# Critical slowing down of two-well dipoles

A capacitor is filled with a ferroelectric whose dipoles each have two orientations. Near the transition temperature $T_c$ the polarisation relaxes ever more slowly. The derivation below gives the relaxation time on both sides of $T_c$ and shows that, at fixed frequency, the real permittivity has a dip at $T_c$.

## Premises and conventions

1. There are $N$ dipoles per volume, each with moment $+p$ or $-p$ along one axis. The fractions in the two states are $n_\pm=(1\pm m)/2$, so the dipolar polarisation is $P=Npm$.
2. Each dipole feels the mean field of the others. Its energies in the two states are $\mp(J_0m+pE)$, with $J_0>0$. Here $E$ is the macroscopic field along the axis. We write
$$x=\frac{J_0m+pE}{k_BT}.$$
3. The sample is a single domain, and $m$ and $E$ are uniform.
4. The rates $w_+$ (from $-$ to $+$) and $w_-$ (from $+$ to $-$) obey detailed balance, $w_+/w_-=e^{2x}$. Their sum is a constant, $w_++w_-=1/\tau_0$.
5. The parameters $N$, $p$, $J_0$ and $\tau_0$ do not depend on temperature. All other polarisation mechanisms give a constant real background permittivity $\varepsilon_b$.
6. The alternating field is $E_1e^{i\omega t}$ with $\omega>0$, there is no bias field, and $E_1$ is small enough for linear response. The relative permittivity is written $\varepsilon=\varepsilon'-i\varepsilon''$.

## Step 1: the rate equation

The two conditions in premise 4 fix the rates:
$$w_\pm=\frac{1\pm\tanh x}{2\tau_0}.$$
Their sum is $1/\tau_0$, and their ratio is $(1+\tanh x)/(1-\tanh x)=e^{2x}$. Counting jumps gives
$$\frac{dm}{dt}=2(w_+n_--w_-n_+)=(w_+-w_-)-m(w_++w_-),$$
and therefore
$$\tau_0\frac{dm}{dt}=-m+\tanh\frac{J_0m+pE}{k_BT}.$$

## Step 2: the stationary state

Define $T_c=J_0/k_B$. Without a field, the stationary value $m_s$ satisfies $m_s=\tanh y$ with $y=(T_c/T)m_s$. For $y\neq0$ these two relations combine to
$$\frac{T}{T_c}=\frac{\tanh y}{y}.$$
For $y>0$ the right side has the derivative $(2y-\sinh2y)/(2y^2\cosh^2y)$, which is negative because $\sinh2y>2y$. The right side thus falls steadily from 1 to 0 as $y$ runs from 0 to infinity. Two cases follow:

- For $T\ge T_c$ the sole solution is $m_s=0$.
- For $0<T<T_c$ there is also one solution with $m_s>0$, together with its mirror image $-m_s$.

## Step 3: linear response

Insert $m=m_s+m_1e^{i\omega t}$ and keep first-order terms. The slope of $\tanh x$ at the stationary state is $1-\tanh^2y=1-m_s^2$, so
$$i\omega\tau_0m_1=-m_1+(1-m_s^2)\left(\frac{T_c}{T}m_1+\frac{pE_1}{k_BT}\right).$$
Define
$$D=1-\frac{T_c}{T}(1-m_s^2).$$
Then $(1-m_s^2)/T=(1-D)/T_c$, and the equation becomes
$$(D+i\omega\tau_0)\,m_1=(1-D)\frac{pE_1}{k_BT_c}.$$
The dipolar susceptibility is $\chi=Npm_1/(\varepsilon_0E_1)$. With the Curie constant $C=Np^2/(\varepsilon_0k_B)$,
$$\chi(\omega)=\frac{C}{T_c}\,\frac{1-D}{D+i\omega\tau_0}.$$
For $D>0$ this is a single Debye term:
$$\chi(\omega)=\frac{\chi_0}{1+i\omega\tau},\qquad \chi_0=\frac{C}{T_c}\frac{1-D}{D},\qquad \tau=\frac{\tau_0}{D}=\frac{\tau_0}{1-(T_c/T)(1-m_s^2)}.$$
With the field off, a small deviation from $m_s$ decays as $e^{-t/\tau}$.

## Step 4: the relaxation time on each side

**Above $T_c$.** Here $m_s=0$ and $D=1-T_c/T$, so
$$\tau=\tau_0\frac{T}{T-T_c}.$$

**Below $T_c$.** The state $m=0$ would have $D=1-T_c/T<0$. A small deviation from it grows, so it is unstable. For the ordered state, $T_c/T=y/\tanh y$ and $1-m_s^2=1/\cosh^2y$, which give
$$D=1-\frac{y}{\sinh y\cosh y}=1-\frac{2y}{\sinh2y}.$$
The power series of $\sinh(2y)/(2y)$ starts at 1 and has positive coefficients. Hence $D$ is positive and rises steadily from 0 to 1 as $y$ grows, that is, as the sample cools from $T_c$ towards $T=0$. The ordered state is stable.

Just below $T_c$, $y$ is small. Expansion gives
$$\frac{T_c-T}{T_c}=\frac{y^2}{3}+O(y^4),\qquad D=\frac{2y^2}{3}+O(y^4).$$
Thus $D\to2(T_c-T)/T_c$, and to leading order
$$\tau\simeq\tau_0\frac{T_c}{2(T_c-T)}.$$

The relaxation time diverges from both sides. At equal small distances from $T_c$ it is twice as long above as below. The cause is the mean field: at $T_c$ its feedback cancels the linear restoring term, while the single-dipole time $\tau_0$ stays constant.

## Step 5: does the choice of rates matter?

Detailed balance also allows the rates $w_\pm=e^{\pm x}/(2\tau_0)$, whose sum depends on $x$. The rate equation is then
$$\tau_0\frac{dm}{dt}=\sinh x-m\cosh x=\cosh x\,(\tanh x-m).$$
The bracket vanishes in the stationary state, so to first order the factor $\cosh x$ keeps its stationary value $\cosh y=1/\sqrt{1-m_s^2}$. The relaxation time becomes
$$\tau=\frac{\tau_0\sqrt{1-m_s^2}}{D}.$$
Above $T_c$ nothing changes. Just below $T_c$ the leading term is the same, because $m_s\to0$. The steps that follow use the constant rate sum of premise 4.

## Step 6: the dip in the real permittivity

Let $w=\omega\tau_0$. The real part of the response is
$$\varepsilon'=\varepsilon_b+\frac{C}{T_c}F(D),\qquad F(D)=\frac{D(1-D)}{D^2+w^2}.$$
This form holds on both sides of $T_c$. At $T_c$, $D=0$ and $\varepsilon'=\varepsilon_b$. At every other temperature $T>0$, $0<D<1$ and $\varepsilon'>\varepsilon_b$. So $\varepsilon'$ has a minimum at $T_c$ for any $\omega>0$.

To find the maxima that flank it, differentiate:
$$\frac{dF}{dD}=\frac{w^2(1-2D)-D^2}{(D^2+w^2)^2}.$$
The numerator changes sign once in $0<D<1$, from plus to minus, at
$$D_*=w\left(\sqrt{1+w^2}-w\right).$$
Since $D_*^2+w^2=2w^2(1-D_*)$ there, the maximum is
$$F(D_*)=\frac{D_*}{2w^2}=\frac{\sqrt{1+w^2}-w}{2w}.$$
$D$ varies steadily with temperature on each side, so there is one maximum above $T_c$ and one below, and both have the same height. The upper one lies at $T_+=T_c/(1-D_*)$. The lower one lies at $T_-=T_c\tanh(y_*)/y_*$, where $2y_*/\sinh2y_*=1-D_*$. For $w\ll1$, $D_*\simeq w$, and the distances from $T_c$ are
$$T_+-T_c\simeq wT_c,\qquad T_c-T_-\simeq\tfrac12wT_c.$$

At $T_c$ itself $\chi=-iC/(T_c\omega\tau_0)$. The dipolar current density is
$$i\omega\varepsilon_0\chi E_1=\frac{\varepsilon_0C}{T_c\tau_0}E_1.$$
It is in phase with the field, so the dipoles add a parallel conductance to the capacitor and no capacitance.

## Numerical illustration: a model of CsH₂PO₄ near 153 K

Take a model crystal that stands for CsH₂PO₄ and obeys the premises above. Its assumed parameters are $T_c=$ 153 K, $\tau_0=$ 1 ps, $C=$ 20000 K and $\varepsilon_b=$ 10. The results belong to this model. The measuring frequency is 1 GHz, so $w=2\pi f\tau_0=$ 0.00628.

At 156 K, the formula for the disordered side gives $\tau=\tau_0T/(T-T_c)=$ 52.0 ps. At 150 K, solving $m_s=\tanh(T_cm_s/T)$ gives $m_s=$ 0.241, and the full formula gives $\tau=$ 25.6 ps. The leading-order formula gives 25.5 ps at the same temperature.

The maxima of $\varepsilon'$ follow from $D_*=$ 0.00624. The temperature sweep reads:

| Temperature (K) | Position | $\varepsilon'$ |
|---|---|---|
| 150 | ordered side | 3140 |
| 152.52 | lower maximum | 1.03 × 10⁴ |
| 153 | transition | 10 |
| 153.96 | upper maximum | 1.03 × 10⁴ |
| 156 | disordered side | 6030 |

Between the two maxima, which lie 1.44 K apart, the real permittivity drops to its background value at $T_c$.

How does $\varepsilon'$ rise and fall as the model crystal approaches $T_c$ from either side? The plot shows it at 1 GHz against the distance from $T_c$, on a logarithmic scale, so the transition lies beyond the left edge. Both curves reach the same maximum, at 0.48 K below $T_c$ and 0.96 K above it, and then fall towards the background value as the distance shrinks.

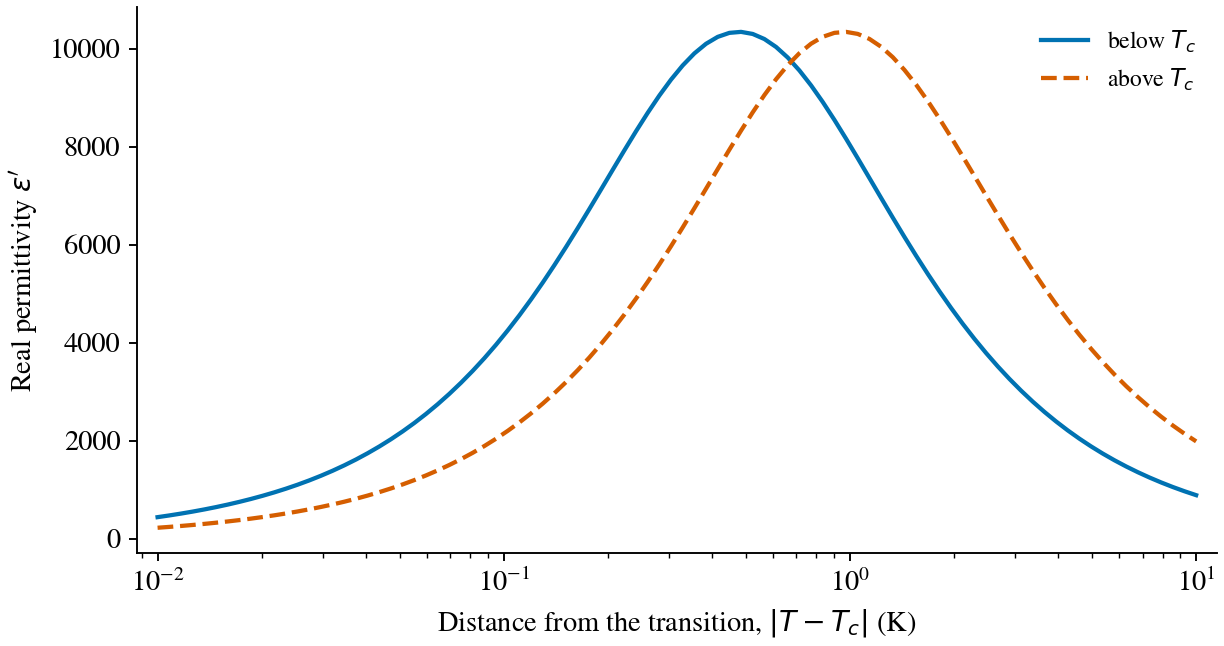

